\section*{Signed focus and dose from two shifted Bossung curves}

\subsection*{Model and statement}

A Bossung curve is the width of a printed feature as a function of focus at fixed dose. Two features of one scatterometry target are taken to have parabolic Bossung curves of equal curvature and equal dose response, with extrema at different focus settings:
\begin{equation}
w_i = w_0 + gE + b\,(F-F_i)^2,\qquad i=1,2. \label{model}
\end{equation}
The focus offset $F$ is counted positive in the direction of a positive programmed offset. The quantity $E$ is the fractional deviation of the dose from its nominal value. Widths and focus offsets are lengths in nm, so that $b$ has the unit nm$^{-1}$ and $g$ the unit nm. Define
\begin{equation}
\begin{aligned}
D&=w_1-w_2, & M&=\tfrac12(w_1+w_2),\\
s&=F_2-F_1, & m&=\tfrac12(F_1+F_2).
\end{aligned} \label{defs}
\end{equation}
Then
\begin{align}
D &= k\,(F-m),\qquad k=2bs, \label{diff}\\
M &= w_0+gE+b\left[(F-m)^2+\tfrac14 s^2\right]. \label{mean}
\end{align}
The dose is absent from the difference $D$. If $b$, $s$ and $g$ are nonzero, a pair of widths therefore determines one focus and one dose:
\begin{equation}
F=m+\frac{D}{k},\qquad
E=\frac{M-w_0-b\left[(F-m)^2+\frac14 s^2\right]}{g}. \label{inverse}
\end{equation}

\subsection*{Problem}

A target obeys \eqref{model} with the given curvature $b=-0.001$ nm$^{-1}$. The other parameters $w_0$, $g$, $F_1$ and $F_2$ are unknown. Five calibration fields were exposed at known focus offsets $F_j$ and dose deviations $E_j$, and scatterometry gave these widths:

\begin{center}
\begin{tabular}{rrrr}
$F_j$ (nm) & $E_j$ (\%) & $w_{1j}$ (nm) & $w_{2j}$ (nm)\\ \hline
$-60$ & $-2$ & $44.0$ & $38.9$\\
$-30$ & $4$ & $43.2$ & $40.6$\\
$0$ & $0$ & $44.7$ & $44.5$\\
$30$ & $-4$ & $44.4$ & $46.5$\\
$60$ & $2$ & $38.3$ & $42.8$
\end{tabular}
\end{center}

A further field of unknown focus and dose gave $w_1=44.3$ nm and $w_2=43.5$ nm, a difference of $0.8$ nm. All these readings were made for the exercise and rounded to $0.1$ nm. Each width has an independent error of zero mean and standard deviation $\sigma=0.05$ nm, rounding included. The programmed settings and $b$ are taken as free of error. Find the four unknown parameters, then the focus and dose of the further field, each with its standard uncertainty.

\subsection*{Answer}

Let $D_j$ and $M_j$ be the difference and the mean of the two widths in calibration field $j$, and let $n=5$. With the sums
\begin{equation}
S=\sum_j F_j^2,\qquad T=\sum_j E_j^2,\qquad Q=\frac{S}{n}, \label{sums}
\end{equation}
the calibration yields
\begin{equation}
A=\frac1n\sum_j D_j,\quad k=\frac1S\sum_j F_jD_j,\quad
\bar M=\frac1n\sum_j M_j,\quad g=\frac1T\sum_j E_jM_j, \label{fits}
\end{equation}
and from these
\begin{equation}
\begin{aligned}
m&=-\frac Ak,\qquad s=\frac{k}{2b},\qquad F_{1,2}=m\mp\frac s2,\\
w_0&=\bar M-b\left(Q+m^2+\tfrac14s^2\right).
\end{aligned} \label{params}
\end{equation}
Parameter symbols from here on denote these estimates. The intermediate values are $A=0.260$ nm, $k=-0.0797$, $\bar M=42.79$ nm, $m=3.26$ nm and $s=39.8$ nm. The results are:

\begin{center}
\begin{tabular}{lrr}
Quantity & Estimate & Standard uncertainty\\ \hline
$F_1$ (nm) & $-16.7$ & $0.5$\\
$F_2$ (nm) & $23.2$ & $0.4$\\
$w_0$ (nm) & $45.00$ & $0.02$\\
$g$ (nm) & $-40.0$ & $0.6$\\
$F$ (nm) & $-6.8$ & $1.0$\\
$E$ (\%) & $1.50$ & $0.11$
\end{tabular}
\end{center}

The value of $g$ means a width change of $-0.40$ nm for a dose increase of one percent. The last two rows belong to the further field.

With $x=F-m$, the uncertainties of focus and dose to first order in the errors are
\begin{align}
u_F^2&=\frac{2\sigma^2}{k^2}\left(1+\frac1n+\frac{F^2}{S}\right), \label{uf}\\
u_E^2&=\frac{\sigma^2}{g^2}\left\{\frac12\left(1+\frac1n+\frac{E^2}{T}\right)
+\frac{2}{s^2}\left[x^2+\frac{m^2}{n}+\frac{(x^2-m^2)^2}{S}\right]\right\}. \label{ue}
\end{align}
The two errors are correlated, with covariance
\begin{equation}
\mathrm{Cov}(F,E)=-\frac{2\sigma^2}{ksg}\left[x-\frac mn+\frac{F(x^2-m^2)}{S}\right]. \label{cov}
\end{equation}
The correlation coefficient is $0.40$.

\subsection*{Proof of the difference and mean formulas}

Subtraction of the two equations \eqref{model} removes $w_0+gE$. What remains is a difference of squares:
\begin{equation}
\begin{aligned}
D&=b\left[(F-F_1)^2-(F-F_2)^2\right]\\
&=b\,(F_2-F_1)(2F-F_1-F_2)=2bs\,(F-m).
\end{aligned}
\end{equation}
This is \eqref{diff}. For the mean, write $F-F_1=x+s/2$ and $F-F_2=x-s/2$. Half the sum of their squares is $x^2+s^2/4$, which gives \eqref{mean}. Solving \eqref{diff} for $F$ and then \eqref{mean} for $E$ gives \eqref{inverse}.

Either width gives the same dose as the mean. For the first width,
\begin{equation}
w_1-b\left(x+\tfrac s2\right)^2
=w_1-bsx-b\left(x^2+\tfrac14s^2\right)
=M-b\left(x^2+\tfrac14s^2\right),
\end{equation}
because $bsx=D/2$ and $w_1-D/2=M$. For the second width the sign of $s$ is reversed, and $w_2+D/2=M$ leads to the same expression. Subtracting $w_0$ and dividing by $g$ then gives $E$ of \eqref{inverse} in both cases.

The difference also settles a choice that one width leaves open. At fixed dose, $w_1$ has the same value at $F$ and at the mirror setting $F'=2F_1-F$. Here $F'=-26.5$ nm. By \eqref{diff} the width difference at $F'$ would be $2.37$ nm, whereas the reading is $0.8$ nm.

The widths $w_1$ and $w_2$ are plotted against the focus offset for the given $b$ and the estimated $w_0$, $g$, $F_1$ and $F_2$, with the dose deviation fixed at the inferred $E=1.50$\,\%. The curve of $w_1$ has the same height at $F$ and at $F'$, whereas that of $w_2$ is clearly lower at $F'$. Both readings of the further field, placed at the inferred focus $F=-6.8$ nm, lie on their curves.

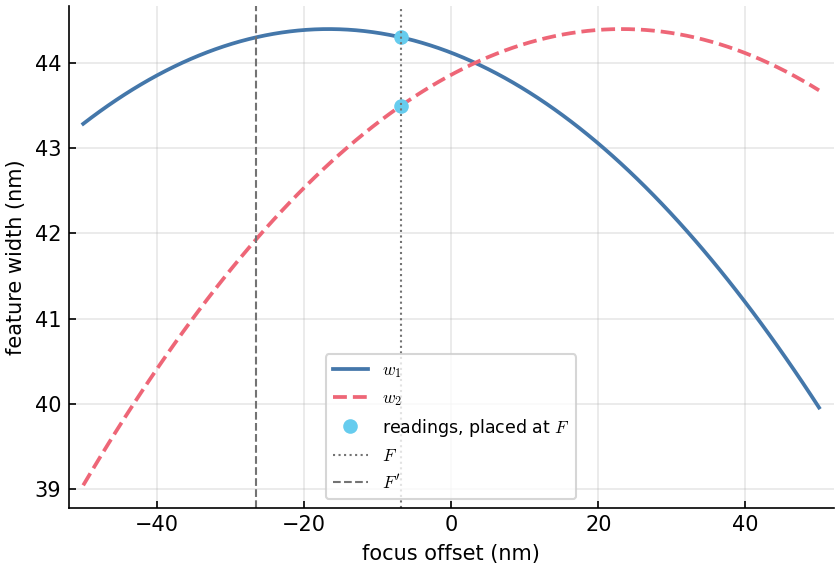

\subsection*{Proof of the calibration formulas}

The settings have the form $F_j=hp_j$ and $E_j=eq_j$, where $h$ and $e$ are constants and
\begin{equation}
p=(-2,-1,0,1,2),\qquad q=(-1,2,0,-2,1).
\end{equation}
Direct addition gives
\begin{equation}
\sum_j F_j=\sum_j E_j=\sum_j E_jF_j=\sum_j E_jF_j^2=\sum_j F_j^3=0. \label{orth}
\end{equation}
For instance, $\sum_j p_jq_j=2-2-2+2=0$ and $\sum_j p_j^2q_j=-4+2-2+4=0$.

By \eqref{diff}, the calibration differences follow the straight line $D_j=A+kF_j$ with $A=-km$. Their errors have equal variance, so unweighted least squares applies. The normal equations are
\begin{equation}
\sum_j D_j=nA+k\sum_jF_j,\qquad
\sum_jF_jD_j=A\sum_jF_j+kS.
\end{equation}
They separate because $\sum_jF_j=0$, and they give $A$ and $k$ of \eqref{fits}. The programmed doses differ from field to field, but they do not enter this fit. The relations $m=-A/k$ and $s=k/(2b)$ follow from the definitions of $A$ and $k$.

For the means, \eqref{mean} gives a second straight line, now in $E_j$:
\begin{equation}
M_j-b(F_j-m)^2=\left(w_0+\tfrac14bs^2\right)+gE_j. \label{dose}
\end{equation}
With $m$ taken from the first fit, least squares for the slope multiplies the left side by $E_j$, sums, and divides by $T$. The term $b\sum_jE_j(F_j-m)^2$ vanishes by \eqref{orth}, which leaves $g$ of \eqref{fits}. The intercept is the average of the left side. Since $\sum_jF_j=0$, the average of $(F_j-m)^2$ is $Q+m^2$. Hence
\begin{equation}
w_0+\tfrac14bs^2=\bar M-b\,(Q+m^2), \label{intercept}
\end{equation}
and $w_0$ is as stated in \eqref{params}.

\subsection*{How the errors carry through}

For two widths with independent errors of variance $\sigma^2$, the difference has variance $2\sigma^2$ and the mean has variance $\sigma^2/2$. Their covariance is $(\sigma^2-\sigma^2)/2=0$. The sums in \eqref{fits} then have the variances
\begin{equation}
\begin{aligned}
\mathrm{Var}\,A&=\frac{2\sigma^2}{n}, &\mathrm{Var}\,k&=\frac{2\sigma^2}{S},\\
\mathrm{Var}\,\bar M&=\frac{\sigma^2}{2n}, &\mathrm{Var}\,g&=\frac{\sigma^2}{2T}.
\end{aligned} \label{vars}
\end{equation}
The covariance of $A$ and $k$ is proportional to $\sum_jF_j$, and that of $\bar M$ and $g$ to $\sum_jE_j$. Both vanish. The six quantities $D$, $A$, $k$, $M$, $\bar M$ and $g$ are thus pairwise uncorrelated, where $D$ and $M$ without index belong to the further field. To first order, the variance of a function of them is the sum of its squared partial derivatives, each multiplied by the corresponding variance.

\paragraph{Focus.} Inserting $m=-A/k$ in \eqref{inverse} gives
\begin{equation}
F=\frac{D-A}{k},\qquad
\frac{\partial F}{\partial D}=\frac1k,\quad
\frac{\partial F}{\partial A}=-\frac1k,\quad
\frac{\partial F}{\partial k}=-\frac Fk. \label{fdir}
\end{equation}
The sum of the three contributions is \eqref{uf}. The further field's own reading supplies the term 1 in the bracket, which is $83$\,\% of the variance. This part of the uncertainty equals $\sigma/(\sqrt2\,|bs|)=0.89$ nm, so it is inversely proportional to the separation of the two extrema. The inferred focus differs from zero by $7.0$ standard uncertainties, and its sign is negative.

\paragraph{Dose.} Since $x=D/k$ and $m=-A/k$, equations \eqref{inverse} and \eqref{intercept} combine to
\begin{equation}
E=\frac1g\left[M-\bar M+b\left(Q+\frac{A^2-D^2}{k^2}\right)\right]. \label{edir}
\end{equation}
The derivatives with respect to $M$, $\bar M$ and $g$ are $1/g$, $-1/g$ and $-E/g$. With $2b/k=1/s$, the other three are
\begin{equation}
\frac{\partial E}{\partial D}=-\frac{x}{sg},\qquad
\frac{\partial E}{\partial A}=-\frac{m}{sg},\qquad
\frac{\partial E}{\partial k}=\frac{x^2-m^2}{sg}. \label{ederiv}
\end{equation}
Squaring and adding gives \eqref{ue}. The products of \eqref{fdir} and \eqref{ederiv}, weighted with the variances of $D$, $A$ and $k$, add up to \eqref{cov}.

\paragraph{Model parameters.} The extrema are $F_{1,2}=-A/k\mp k/(4b)$. Their derivatives with respect to $A$ are $-1/k$. Those with respect to $k$ are $\partial F_1/\partial k=-F_2/k$ and $\partial F_2/\partial k=-F_1/k$. Therefore
\begin{equation}
u_{F_1}^2=\frac{2\sigma^2}{k^2}\left(\frac1n+\frac{F_2^2}{S}\right),\qquad
u_{F_2}^2=\frac{2\sigma^2}{k^2}\left(\frac1n+\frac{F_1^2}{S}\right).
\end{equation}
For $w_0$ the derivatives with respect to $\bar M$, $A$ and $k$ are $1$, $m/s$ and $(m^2-s^2/4)/s=F_1F_2/s$. This gives
\begin{equation}
u_{w_0}^2=\frac{\sigma^2}{2n}+\frac{2\sigma^2}{s^2}\left(\frac{m^2}{n}+\frac{F_1^2F_2^2}{S}\right),\qquad
u_g^2=\frac{\sigma^2}{2T}.
\end{equation}

\subsection*{Consistency of the data and role of the curvature}

The residuals $r_j=D_j-A-kF_j$ test the straight line. Two parameters were fitted, so the estimated standard deviation of a difference is $[\sum_jr_j^2/(n-2)]^{1/2}=0.061$ nm. It lies below the stated value $\sqrt2\,\sigma=0.071$ nm.

The means test the given curvature. Let $P_j=F_j^2-Q$. By \eqref{orth}, the sums of $P_j$, $P_jF_j$ and $P_jE_j$ vanish, while $\sum_jP_jF_j^2=\sum_jP_j^2$. Multiplying \eqref{mean} for each calibration field by $P_j$ and summing thus isolates the curvature:
\begin{equation}
\hat b=\frac{\sum_jP_jM_j}{\sum_jP_j^2},\qquad
u_{\hat b}^2=\frac{\sigma^2}{2\sum_jP_j^2}.
\end{equation}
The data give $\hat b/b=0.996$ with standard uncertainty $0.010$. The given $b$ lies within one standard uncertainty of $\hat b$.

An error in the given $b$ leaves the inferred focus unchanged, because \eqref{fdir} does not contain $b$. It does alter $s$, and with it $F_1$ and $F_2$. In \eqref{edir} the dose is linear in $b$, so that replacing $b$ by $(1+\varepsilon)b$ changes it by
\begin{equation}
\Delta E=\frac{\varepsilon\,b\,(Q+m^2-x^2)}{g}.
\end{equation}
For $\varepsilon=1/100$ the change is $0.043$\,\% of the nominal dose.